PROBLEM

A model layer of the Sr2VO4 type is defined as a square array of N columns (index i) and L rows (index j), with N, L ≥ 2 and open edges. Each site holds one electron in a doublet of xz and yz orbitals; the electron spin is left out. Pauli matrices act on the doublet: σᶻ = +1 (↑) for xz, σᶻ = −1 (↓) for yz, and σˣ = ±1 for (xz ± yz)/√2. The interaction is assumed to have the compass form

H = −Jx Σ σˣ(i,j) σˣ(i+1,j) − Jz Σ σᶻ(i,j) σᶻ(i,j+1),   (1)

with Jx, Jz ≥ 0. The first sum runs over horizontal bonds, the second over vertical bonds. All results below belong to this model. The reference cluster has N = L = 3 and the assumed couplings Jz = 20 meV and Jx = 2 meV. Let Δ be the distance from the ground level to the next level.

Predict the sign and size of each effect by reasoning, then calculate it. In (a) to (e), find what happens to Δ and to the degeneracy of the ground level of the reference cluster.

(a) Jx is doubled.
(b) Jz is doubled.
(c) One row is removed.
(d) One column is removed.
(e) Jx and Jz are interchanged.
(f) A crystal field −h Σ σᶻ with h = 0.0001 meV is added to the reference cluster. How far does the ground level split?
(g) A cluster with N = L = 2 is held at T = 200 K in a crystal field h = 0.01 meV. How does its orbital polarisation ⟨σᶻ⟩ respond when Jx is raised from zero to the reference value and then doubled?
(h) For an arbitrarily large layer in the field of (g), the temperature is halved. How large can the polarisation become, and does any of it survive h → 0?

SOLUTION

1. Line symmetries and degeneracy

Define row and column operators

P(j) = Πᵢ σᶻ(i,j),   Q(i) = Πⱼ σˣ(i,j).

On one site σˣ and σᶻ anticommute; on different sites they commute. A horizontal bond has either two sites or none in row j, so it commutes with P(j). A vertical bond consists of σᶻ operators and commutes with P(j) too. With the roles exchanged, every bond commutes with Q(i). A row and a column share one site. Hence

[H, P(j)] = [H, Q(i)] = 0,   P(j)Q(i) = −Q(i)P(j),   P(j)² = Q(i)² = 1.   (2)

Within one energy level, choose eigenstates of P(j). The operator Q(i) maps those with P(j) = +1 one to one onto those with P(j) = −1. Every level therefore has even degeneracy, at least 2, for any Jx, Jz, N and L. None of the changes (a) to (e) can remove this degeneracy.

2. The low states

Take Jx ≪ Jz at fixed N and L. At Jx = 0 each column is an Ising chain, with all its σᶻ equal to a common value S(i) = ±1 in a ground state. There are 2^N such states, separated from the rest by 2Jz, and Q(i) reverses S(i).

Treat the horizontal bonds as a perturbation; each reverses two neighbouring sites of one row. Processes that restore the initial state shift all 2^N states equally, because the symmetries Q(i) turn any of these states into any other. The first process that connects different low states has order L: each of the L bonds between two neighbouring columns acts once, and both columns are reversed. To this order

H_eff = constant − t Σᵢ Q(i)Q(i+1).   (3)

The process involves two columns, so t can be found from a two-column ladder. Let τᶻ(j) = ±1 denote the states ↑↑ and ↓↓ of rung j. The horizontal bond acts as τˣ(j), and the two vertical bonds between adjacent rungs add:

H_lad = −K Σ τᶻ(j)τᶻ(j+1) − Jx Σ τˣ(j),   K = 2Jz.   (4)

Put g = Jx/K and W = Πⱼ τˣ(j) = Q(i)Q(i+1). Introduce

u(j) = τˣ(1)…τˣ(j−1) τᶻ(j),   v(j) = τˣ(1)…τˣ(j−1) τʸ(j),

with v(0) = 0. With i in the next formula denoting the imaginary unit, the Pauli algebra gives

[H_lad, u(j)] = 2i Jx v(j) − 2i K v(j−1),   v(L) = i W τᶻ(L).

In the commutator with Ψ = Σⱼ g^(j−1) u(j), all terms cancel in pairs except the last:

[H_lad, Ψ] = −4Jz g^L W τᶻ(L).

Take the matrix element between the lowest states |−⟩ and |+⟩ with W = −1 and W = +1:

(E₋ − E₊) ⟨−|Ψ|+⟩ = 4Jz g^L ⟨−|τᶻ(L)|+⟩.

As g → 0 these states become the difference and the sum of the two fully polarised states, and both matrix elements tend to 1. Since (3) gives E₋ − E₊ = 2t, the leading order in g is

t = 2Jz (Jx/2Jz)^L,   Δ = 2t = 4Jz (Jx/2Jz)^L.   (5)

Each of the N − 1 products in (3) equals ±1. If k of them are negative, the level lies 2kt above the ground level and holds 2(N−1)!/[k!(N−1−k)!] states. The ground level is thus a doublet, and the low states span 2(N−1)t. For a square array there are 2^L of them, and their leading splitting carries the exponential factor exp[−L ln(2Jz/Jx)].

The reference cluster has g = 0.0500, t = 0.00500 meV and Δ = 0.0100 meV.

3. Changes (a) to (e): reasoning

(a) The process that reverses two columns uses the horizontal coupling L = 3 times. Doubling Jx raises Δ by the factor 2³ = 8.

(b) The same process passes through L − 1 = 2 intermediate states, each with an energy proportional to Jz. Doubling Jz lowers Δ to 1/4 of its value, although the gap to the states outside the low group grows.

(c) Shorter columns are reversed in fewer steps. One factor g disappears from (5), so Δ rises by the factor 2Jz/Jx = 20. The number of low states stays 8.

(d) The amplitude t depends on the length of the columns and not on their number, so Δ is unchanged to leading order. The number of low states falls from 8 to 4, and their total width falls from 4t to 2t.

(e) Reflect the array in its diagonal and apply on every site the unitary operator (σˣ + σᶻ)/√2, which exchanges σˣ and σᶻ. This maps the model (N, L, Jx, Jz) onto (L, N, Jz, Jx). For N = L the whole spectrum, and with it Δ, is unchanged. The low states now consist of rows polarised along σˣ. The exponential law therefore holds for Jx ≫ Jz as well, with the couplings exchanged.

4. Changes (a) to (e): calculation

The P(j) commute with one another, so fix their values p(j). For three columns, describe row j by two sets of Pauli matrices with aᶻ(j) = σᶻ(1,j) and cᶻ(j) = σᶻ(3,j). Then σᶻ(2,j) = p(j)aᶻ(j)cᶻ(j), and the two horizontal bonds act as aˣ(j) and cˣ(j). With A(j) = aᶻ(j)aᶻ(j+1) and C(j) = cᶻ(j)cᶻ(j+1),

H = −Jx Σ [aˣ(j) + cˣ(j)] − Jz Σ [A(j) + C(j) + p(j)p(j+1) A(j)C(j)].   (6)

This matrix has dimension 4^L and is diagonalised numerically. For two columns, (4) is used.

In the reference case and in (a) to (d), take all p(j) = +1; the sector with all p(j) = −1 supplies the degenerate partners. A sector with unequal p(j) has a broken vertical bond in every configuration. Its levels lie at least 2Jz − (N−1)L Jx above the ground energy at Jx = 0, which in these cases is above all the low levels found. In (e) the P(j) take over the role of the Q(i), and Δ is the difference between the lowest levels of the sectors (+,+,−) and (+,+,+).

Case | low states | predicted Δ (meV) | Δ by diagonalisation (meV)
reference | 8 | 0.01000 | 0.01001
(a) Jx doubled | 8 | 0.08000 | 0.08035
(b) Jz doubled | 8 | 0.002500 | 0.002500
(c) row removed | 8 | 0.2000 | 0.2005
(d) column removed | 4 | 0.01000 | 0.009975
(e) couplings interchanged | 8 | 0.01000 | 0.01001

The largest relative difference between prediction and diagonalisation is 0.43 percent, and the ground level is a doublet in each case. The width of the low group is 0.0200 meV in the reference cluster and 0.00998 meV in (d), which confirms the predicted halving.

The diagonalised values of Δ follow nearly straight lines when plotted against Jx on logarithmic axes, with slope 3 for three rows and slope 2 for two rows, as the leading-order result (5) predicts. Both clusters have N = 3 and Jz = 20 meV. Removing a row raises Δ by about the factor 2Jz/Jx, which is 20 at the marked reference coupling and shrinks as Jx grows.

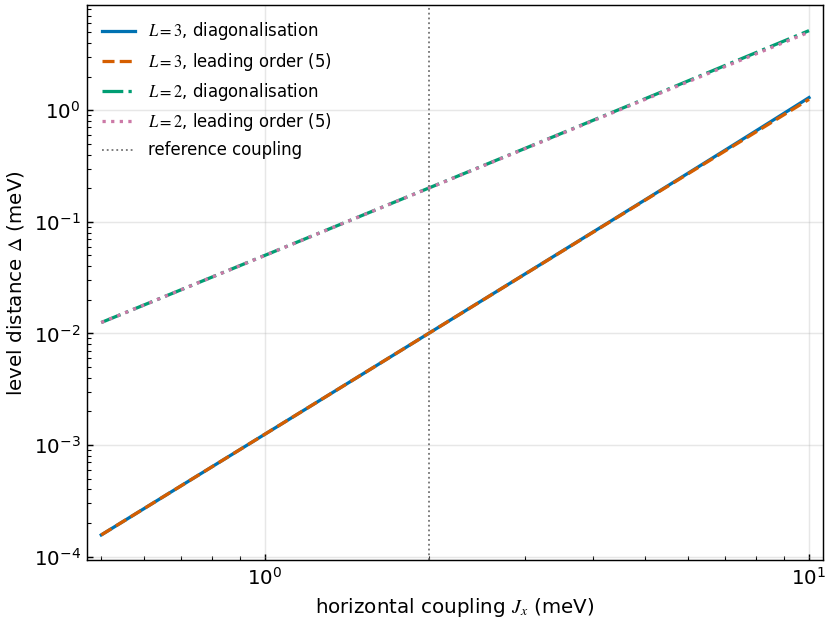

5. Change (f): a crystal field

Reasoning. The field commutes with the P(j) but not with the Q(i), so the proof of degeneracy no longer applies. By (3), the ground doublet is spanned by one state with all Q(i) = +1 and one with all Q(i) = −1. The surviving symmetry P(j) exchanges them, so their diagonal energy shifts are equal. A factor σᶻ in column i reverses Q(i) and leaves the other column operators unchanged. Connecting the two states therefore takes N factors of the field. The splitting starts at order h³ for three columns, and doubling h should multiply it by 8.

Calculation. Within the low states, to leading order in g,

H_eff = constant − t Σ Q(i)Q(i+1) − Lh Σ S(i).

Since Q(i) and S(i) anticommute, this is the chain (4) with t in place of K, Lh in place of Jx, and length N. For Lh ≪ t, the result for that chain gives the splitting

δ = 2t (Lh/t)^N,   (7)

and the lower state has Πᵢ S(i) = P(j) = +1 for h > 0.

Here Lh/t = 0.0600, and (7) predicts δ = 2.16 × 10⁻⁶ meV. Diagonalising (6) with the field added, in the sectors with all p(j) = +1 and all p(j) = −1, gives 2.14 × 10⁻⁶ meV. Doubling h multiplies the diagonalised value by 7.91.

6. Change (g): the horizontal coupling at T > 0

Reasoning. The horizontal bonds reverse σᶻ and should oppose the polarisation. To prove the sign, let β = 1/(kB T), include the field h ≥ 0 in H, and put Z = Tr exp(−βH). Take two copies of the layer, with H₂ = H⊗1 + 1⊗H, and define on each site

z± = σᶻ⊗1 ± 1⊗σᶻ,   x± = σˣ⊗1 ± 1⊗σˣ.

Use the site basis ↑↑ + ↓↓, ↑↑ − ↓↓, ↑↓ + ↓↑, ↑↓ − ↓↑, each divided by √2, where the two arrows refer to the two copies. In this basis z₊, z₋, x₊ and −x₋ have no negative entries.

Let a prime mark the second site of a bond. A vertical bond contributes Jz(z₊z₊′ + z₋z₋′)/2 to −H₂, a horizontal bond contributes Jx(x₊x₊′ + x₋x₋′)/2, and the field contributes h z₊ per site. Thus exp(−sH₂) has no negative entries for s ≥ 0, and ⟨σᶻ⟩ = ⟨z₊⟩/2 ≥ 0.

For a single bond term −JB in H, differentiation of the thermal average gives

∂⟨σᶻ⟩/∂J = (1/2Z²) ∫ ds Tr[z₋ exp(−sH₂) (B⊗1 − 1⊗B) exp(−(β−s)H₂)],   (8)

where s runs from 0 to β. For a vertical bond, B⊗1 − 1⊗B = (z₊z₋′ + z₋z₊′)/2 has no negative entries. For a horizontal bond it equals (x₊x₋′ + x₋x₊′)/2 and has no positive entries. Strengthening a vertical bond therefore cannot lower ⟨σᶻ⟩ at any site, and strengthening a horizontal bond cannot raise it.

For the size, note that the product of σᶻ over every second column reverses the sign of Jx and leaves the other terms unchanged. The polarisation of a finite cluster is thus an even analytic function of Jx. The loss should start as Jx² and grow fourfold when Jx is doubled.

Calculation. At Jx = 0 the cluster consists of two independent pairs, with

⟨σᶻ⟩ = sinh(2βh)/[cosh(2βh) + exp(−2βJz)] = 0.00106.

For Jx > 0, the 16 levels of the cluster give Z, and ⟨σᶻ⟩ = (1/4) ∂ln Z/∂(βh). The polarisation falls by 0.266 percent at Jx = 2 meV and by 1.06 percent at twice that coupling. The ratio of the losses is 4.00, against the predicted 4.

7. Change (h): cooling a large layer

Reasoning. Remove all horizontal bonds, then extend each column to an infinite chain by adding sites and vertical bonds. By (8), neither step lowers ⟨σᶻ⟩. The transfer matrix of the resulting Ising chain has diagonal entries exp(βJz ± βh) and off-diagonal entries exp(−βJz). Its larger eigenvalue is

λ = exp(βJz) [cosh βh + √(sinh²βh + exp(−4βJz))].

The polarisation of the chain is m∞ = ∂ln λ/∂(βh), so at every site of the layer

0 ≤ ⟨σᶻ⟩ ≤ m∞ = sinh βh / √(sinh²βh + exp(−4βJz)).   (9)

For weak fields m∞ ≈ βh exp(2βJz). Halving T should therefore raise this ceiling by the factor 2 exp(2βJz), with β taken at the initial temperature. The predicted factor is 20.4.

Calculation. Equation (9) gives m∞ = 0.00591 at 200 K and m∞ = 0.120 at 100 K, a factor of 20.2. These are the polarisations of the infinite layer at Jx = 0, and upper bounds for every Jx > 0.

The bound (9) contains neither N nor L, so it holds in the limit of an infinite layer. It tends to zero as h → 0 at every T > 0. The product of all Q(i) reverses σᶻ and h together, which covers h < 0. The mapping of (e) gives the same bound for ⟨σˣ⟩ in a field coupled to σˣ, with Jx in place of Jz. Cooling thus raises the ceiling on the induced polarisation, but the spontaneous single-site order in σᶻ and in σˣ is zero at every T > 0.